# How far must the fourth setting move?

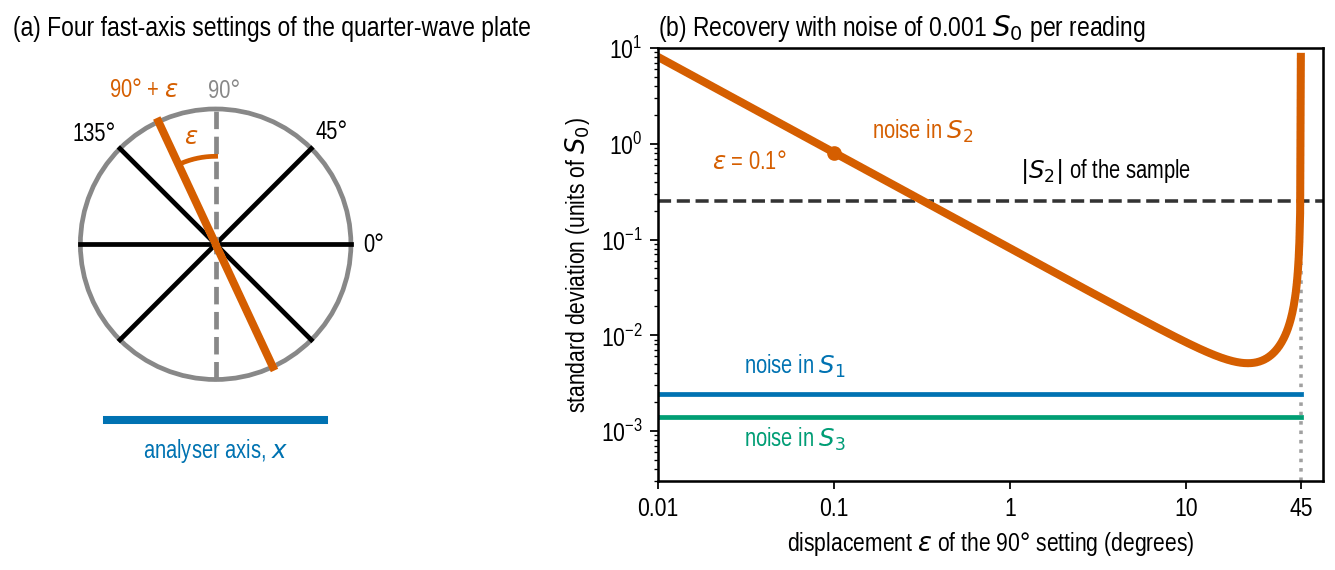

A polarimeter has a rotating quarter-wave plate, a fixed analyser along $x$ and a photodiode. Four readings are to give the Stokes parameters: total intensity $S_0$, the linear components $S_1$ (along $x$ minus along $y$) and $S_2$ ($+45^\circ$ minus $-45^\circ$), and the circular component $S_3$. For ideal optics and a fast axis at azimuth $\theta$, the reading is

$$I(\theta)=\tfrac12\left[S_0+S_1\cos^2 2\theta+\tfrac12 S_2\sin4\theta+S_3\sin2\theta\right].$$

Three settings stay at 0°, 45° and 135°. The fourth is displaced from 90° by a precisely known angle $\varepsilon$, as in panel (a). Panel (b) shows the calculated noise in the recovered parameters, for independent noise in each reading. The dashed line belongs to a model sample.

## Exercise

1. At what small displacement does the noise in $S_2$ equal the sample's $|S_2|$? What displacement makes the noise ten times smaller than that?
2. An instrument is left at the marked point. How many repeats of the four readings must be averaged to match one set taken at the best displacement? How accurately must the difference $I(90^\circ+\varepsilon)-I(0^\circ)$ then be known?
3. How close to 45° may $\varepsilon$ come before the noise again equals $|S_2|$? The axis is too compressed there for a direct reading, so use the formula to transfer what you found in part 1.

## Solution

**1. The threshold.** Follow the falling orange curve to the dashed line. They cross at about 0.3°. Now go down one decade from the dashed line and across to the curve again: the displacement is about 3°. Ten times less noise costs ten times more angle, so here the noise varies as $1/\varepsilon$.

The formula gives the reason. For small $\varepsilon$ in radians,

$$I(90^\circ+\varepsilon)-I(0^\circ)\approx\varepsilon\,(S_2-S_3).$$

$S_3$ is already known from $I(45^\circ)-I(135^\circ)$, with little noise. To obtain $S_2$, the difference of two noisy readings is divided by $\varepsilon$, which gives a noise of about $\sqrt2\times0.001\,S_0/\varepsilon$.

**2. The price of staying at 0.1°.** The marked point lies at about $0.8\,S_0$ and the bottom of the curve at about $0.005\,S_0$, a ratio of 160. Independent noise falls as the square root of the number of repeats, so matching the minimum takes

$$160^2\approx 2.6\times10^4$$

sets of readings.

Since $0.1^\circ=0.001745$ rad, a noise of $0.005\,S_0$ in $S_2$ requires the difference of readings to be good to

$$0.005\,S_0\times0.001745\approx 9\times10^{-6}\,S_0 .$$

A lamp or detector drift of that size between the two readings would spoil the result, and a constant bias would survive any amount of averaging.

**3. The other edge.** At $\varepsilon=45^\circ$ the movable setting lands on the existing one at 135°, and again two readings are identical. Put $\varepsilon=45^\circ-\eta$, with $\eta$ small and in radians. The $S_1$ and $S_3$ terms then differ from those at 135° only in second order, leaving

$$I(135^\circ-\eta)-I(135^\circ)\approx\eta\,S_2 .$$

The noise in $S_2$ is therefore about $\sqrt2\times0.001\,S_0/\eta$, the same law as in part 1. The margin is also the same, about 0.3°, so $\varepsilon$ may rise to about 44.7°. The long slope on the left and the near-vertical wall on the right describe equal sensitivities to angle; the logarithmic axis stretches one and squeezes the other.

**The scale of the effects.** For this sample and this reading noise:

- **Within about 0.3° of either coincidence**, noise exceeds the signal in $S_2$. The fourth reading is formally independent but of little use in a single set.
- **Between about 3° and 42°**, the noise is at most a tenth of the signal.
- **Around the minimum**, the exact choice hardly matters: from 15° to 30° the noise stays near 0.005 to 0.006 $S_0$. Even there it is about twice the level of the blue line.

The blue and green lines are flat throughout, because the three fixed readings alone determine $S_0$, $S_1$ and $S_3$. The displacement matters only for $S_2$.